# Perfectly absorbing steps and the incorporation efficiency of a vicinal surface

**Student:** For terraces of width $L$ and an adatom diffusion length $\lambda$, the incorporated fraction of the flux is supposed to be $\eta_0=(2\lambda/L)\tanh[L/(2\lambda)]$. That contains no rate for attachment to a step. Where did the rate go?

**Lecturer:** Into a boundary condition. Take the premises in order. The steps are straight, equally spaced and treated as at rest, and one terrace occupies $-L/2\le x\le L/2$. Decomposition of the metal-organic precursor delivers Ga adatoms at a uniform rate $F$ per unit area. They diffuse with coefficient $D$, each desorbs at a rate $1/\tau$, and they neither interact nor form islands. An atom captured by a step finds its phosphorus and stays there. In the steady state the adatom density $n(x)$ obeys

$$D\,n''-\frac{n}{\tau}+F=0,\qquad \lambda=\sqrt{D\tau}. \tag{1}$$

The efficiency $\eta$ is the current into the two bounding steps divided by the supply $FL$. Integrating (1) across the terrace gives it a second form,

$$\eta=\frac{D\,[\,n'(-L/2)-n'(L/2)\,]}{FL}=1-\frac{\bar n}{F\tau}, \tag{2}$$

where $\bar n$ is the mean density. If both edges capture alike, the solution is even in $x$. With $u=L/(2\lambda)$ and a constant $C$,

$$n=F\tau\left[1-C\,\frac{\cosh(x/\lambda)}{\cosh u}\right],\qquad \eta=C\,\frac{\tanh u}{u}. \tag{3}$$

Perfect absorption enters at this point. It demands $n(\pm L/2)=0$, which sets $C=1$ and gives your $\eta_0$.

**Student:** I object to that. If a step captures atoms in proportion to the density beside it, and that density is zero, it captures nothing.

**Lecturer:** Write the current into a step from one side, per unit step length, as $kn$, where the attachment coefficient $k$ is a velocity. Perfect absorption is the limit $k\to\infty$, in which the edge density goes to zero while the product $kn$ stays finite. To drop the assumption, keep $k$ finite and equate the capture current to the diffusion current:

$$n(\pm L/2)=\mp\, d\;n'(\pm L/2),\qquad d=\frac{D}{k}. \tag{4}$$

Call $d$ the attachment length. Inserting (3) gives $1-C=C\,(d/\lambda)\tanh u$, so

$$\eta=\frac{\eta_0}{1+\varepsilon},\qquad \varepsilon=\frac{d}{\lambda}\tanh u. \tag{5}$$

Equivalently, $1/\eta=1/\eta_0+L/(2k\tau)$. Slow attachment adds to $1/\eta$ a term that does not contain $D$, so faster diffusion cannot remove it.

**Student:** Then the first correction comes from expanding in $\varepsilon$?

**Lecturer:** Yes. It is

$$\Delta\eta_1=-\varepsilon\,\eta_0=-\frac{2d}{L}\tanh^2u. \tag{6}$$

It is negative because a finite $k$ raises the density on the terrace, and by (2) a higher mean density means more desorption. Subtracting the first-order result from (5) leaves the remainder

$$\eta-(\eta_0+\Delta\eta_1)=\frac{\eta_0\,\varepsilon^2}{1+\varepsilon}.$$

Thus (6) overstates the drop in efficiency by the factor $1+\varepsilon$.

**Student:** But (6) has $d/L$ in front. A large miscut makes the terraces narrow, so I expect the expansion to break down as soon as $d$ is comparable with $L$.

**Lecturer:** The remainder is controlled by $\varepsilon$. Since $\tanh u$ is less than both 1 and $u$, $\varepsilon$ is less than both $d/\lambda$ and $dL/(2\lambda^2)$. At fixed $d$ and $\lambda$, narrowing the terraces makes it smaller.

Take a model of Ga on GaP(001) with a miscut $\theta$ of 4°. Assume a step height $h$ = 0.3 nm, $D$ = 10⁻⁸ cm²/s, $\tau$ = 0.01 s and $k$ = 0.1 cm/s. All four are assumed parameters, so the numbers that follow belong to the model. They give $L=h/\tan\theta$ = 4.29 nm, $\lambda$ = 100 nm and $d$ = 1 nm, and from these:

| Quantity | Value |
|---|---|
| $d/L$ | 0.233 |
| Expansion parameter $\varepsilon$ | 2.14 × 10⁻⁴ |
| Efficiency $\eta_0$, perfect absorption | 0.999847 |
| Efficiency $\eta$, finite $k$ | 0.999632 |
| First correction $\Delta\eta_1$ | −2.14 × 10⁻⁴ |
| Remainder | 4.60 × 10⁻⁸ |

Although $d$ is more than a fifth of $L$, the remainder is less than a thousandth of the first correction in magnitude.

**Student:** Then I have the opposite complaint. The efficiency moves in the fourth decimal place. Why should I care about the assumption at all?

**Lecturer:** For the growth rate, which is proportional to $\eta F$, the relative change is indeed below one part in a thousand. By (5), lowering $\eta$ by a fraction $f$ of $\eta_0$ takes $\varepsilon=f/(1-f)$. For a drop of 1 % the attachment length would have to be 47.1 nm, or 11.0 terrace widths.

Now ask for the desorbed fraction, $1-\eta$. For $u\ll1$ and $\varepsilon\ll1$ we have $\eta_0\simeq1-u^2/3$ and $\varepsilon\simeq ud/\lambda$, so

$$1-\eta\simeq\frac{L^2}{12\lambda^2}+\frac{dL}{2\lambda^2}=\frac{L^2}{12\lambda^2}\left(1+\frac{6d}{L}\right). \tag{7}$$

Here your ratio $d/L$ does set the size of the correction, and it comes with a factor of 6. In the model $6d/L$ = 1.40. Equation (5) gives a desorbed fraction of 3.68 × 10⁻⁴, against 1.53 × 10⁻⁴ for perfect absorption, an increase by a factor of 2.40.

**Student:** So the correction is larger than the term it corrects. How can you still call it a first-order result?

**Lecturer:** Because the two terms in (7) are separate small contributions to $1-\eta$, and neither is an expansion in the other. In the steady state, the mean time an adatom spends on the terrace is the population divided by the arrival rate, $\bar n/F$. By (2) and (7),

$$\frac{\bar n}{F}=\tau(1-\eta)\simeq\frac{L^2}{12D}+\frac{L}{2k}. \tag{8}$$

The first term is the mean time needed to reach a step by diffusion. The second is the extra time spent because arrival does not guarantee capture. The expansion requires both to be short compared with $\tau$, and it places no condition on their ratio. They are equal at $L=6d$, which in the model is a miscut of 2.86°. Our surface is steeper than that, so attachment takes the larger share of the time.

The desorbed fraction $1-\eta$ from (5) pulls away from the perfect-absorption curve $1-\eta_0$ as the miscut grows, here with $h$ = 0.3 nm, $\lambda$ = 100 nm and $d$ = 1 nm held fixed. For narrow terraces $1-\eta_0$ falls as $L^2$, but the attachment term of (7) falls only as $L$. The two cross at 2.86°, and on steeper surfaces the full result bends toward the attachment term.

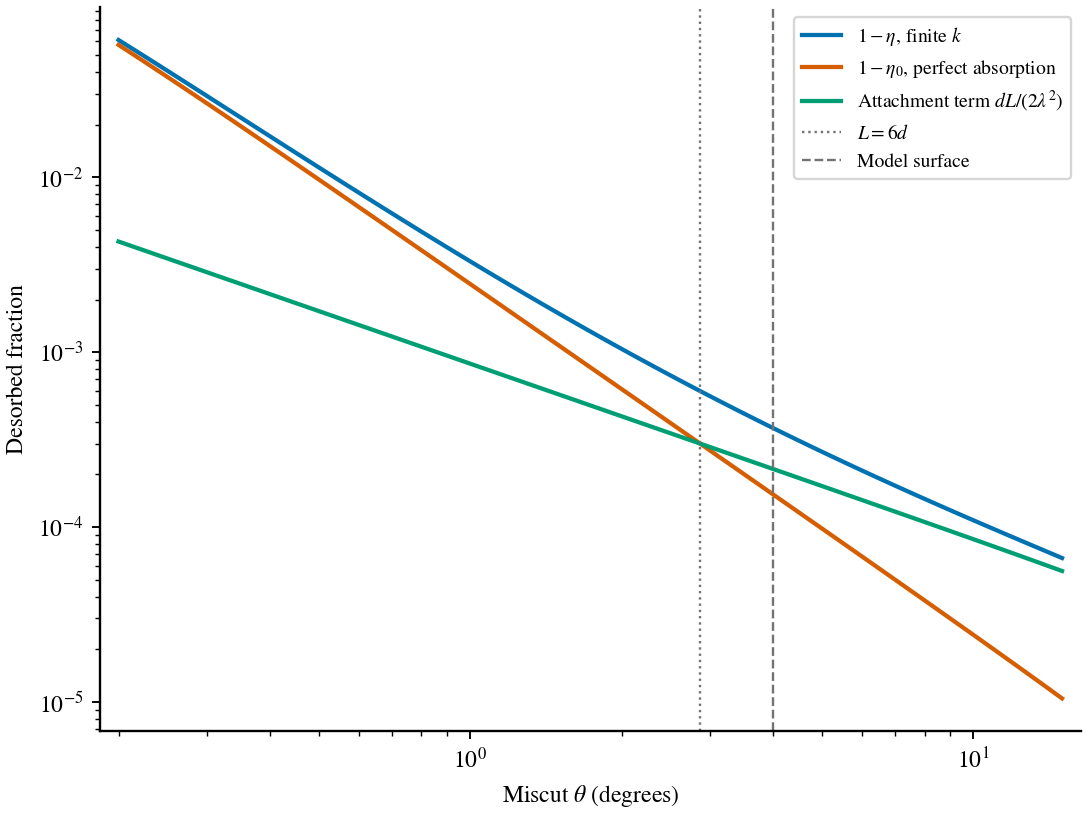

**Student:** I could still keep the old formula and fit a shorter diffusion length.

**Lecturer:** At a single miscut you could. Equating $L^2/(12\lambda_{\rm app}^2)$ to (7) gives the apparent length

$$\lambda_{\rm app}\simeq\frac{\lambda}{\sqrt{1+6d/L}}. \tag{9}$$

That is 64.6 nm at 4° and 76.7 nm at 2°, while $\sqrt{D\tau}$ is 100 nm on both surfaces. Your fitted length would change with the miscut although diffusion and desorption on the terrace had stayed the same.

**Student:** One more objection. You gave both edges the same $k$, but an adatom meets one step from below and the other from above.

**Lecturer:** Then use attachment lengths $d_1$ at $x=-L/2$ and $d_2$ at $x=L/2$ in (4). To find the desorbed fraction to leading order in $1/\tau$, solve (1) without its desorption term and put the resulting $\bar n$ into $1-\eta=\bar n/(F\tau)$. The profile is a parabola,

$$n=\frac{F}{2D}\left(\frac{L^2}{4}-x^2\right)+A+Bx.$$

With $g=FL/(2D)$, the boundary conditions read $A-BL/2=d_1(g+B)$ and $A+BL/2=d_2(g-B)$. Their difference and their sum give

$$B=\frac{g\,(d_2-d_1)}{L+d_1+d_2},\qquad A=\frac{g\,(d_1+d_2)-B\,(d_2-d_1)}{2}.$$

Since $\bar n=FL^2/(12D)+A$,

$$1-\eta\simeq\frac{L^2}{12\lambda^2}\left[1+\frac{3(d_1+d_2)}{L}-\frac{3(d_2-d_1)^2}{L\,(L+d_1+d_2)}\right]. \tag{10}$$

To first order in the attachment lengths this is (7) with $d$ replaced by their mean. The asymmetry enters at second order, and at a fixed mean it lowers the loss. For the most unequal division, $d_1=0$ and $d_2=2d$, the bracket in the model is 1.95, against 2.40 for equal edges.

**Student:** So on this model surface, with its miscut of 4° and that mean attachment length, perfect absorption gets the incorporated fraction right to better than one part in a thousand, however the edges differ.

**Lecturer:** Yes, and on the same model surface it underestimates the desorbed fraction by a factor between 1.95 and 2.40.